# Reading a band-character change in an alloy

The curves show the lowest conduction band of a model diamond-structure alloy A₁₋ₓBₓ, from nearest-neighbour sp³s* tight binding in the virtual-crystal approximation. Read each curve in two steps: first its curvature at Γ, then whether a sharp peak stands between Γ and X.

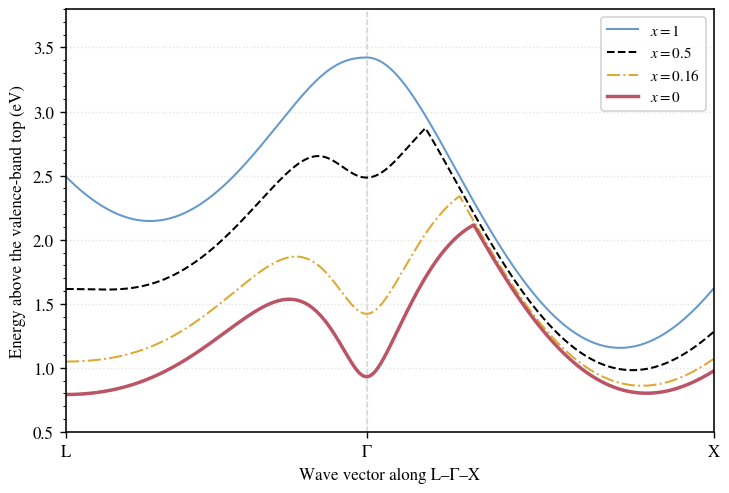

**Curvature.** At Γ, a minimum marks the s-like antibonding level, a maximum the p-like one. Only one composition has the maximum.

**Peak.** Along Γ–X the s-derived band rises and the p-derived band falls. With both sublattices equivalent, the two bands differ in symmetry, so they cross and the lower envelope has a corner; in zincblende they would mix, rounding it. Towards L they mix in diamond too, and the hump is round. Follow the corner from $x=0$ to $x=0.5$: it moves towards Γ. When it arrives, the two levels exchange order and the corner disappears, as at $x=1$.

**Use.** Average the Γ energies of the two end compositions. The dashed curve lies about 0.3 eV above that mean, so the usual midpoint formula gives a bowing $b\approx-4\times0.3=-1.2$ eV. But the average joins an s-like level to a p-like one: this $b$ records a kink in the gap against $x$, not true bowing. Bowing from disorder and bond relaxation is absent from the model.

Cost: a run of the calculation behind this took 0.097 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
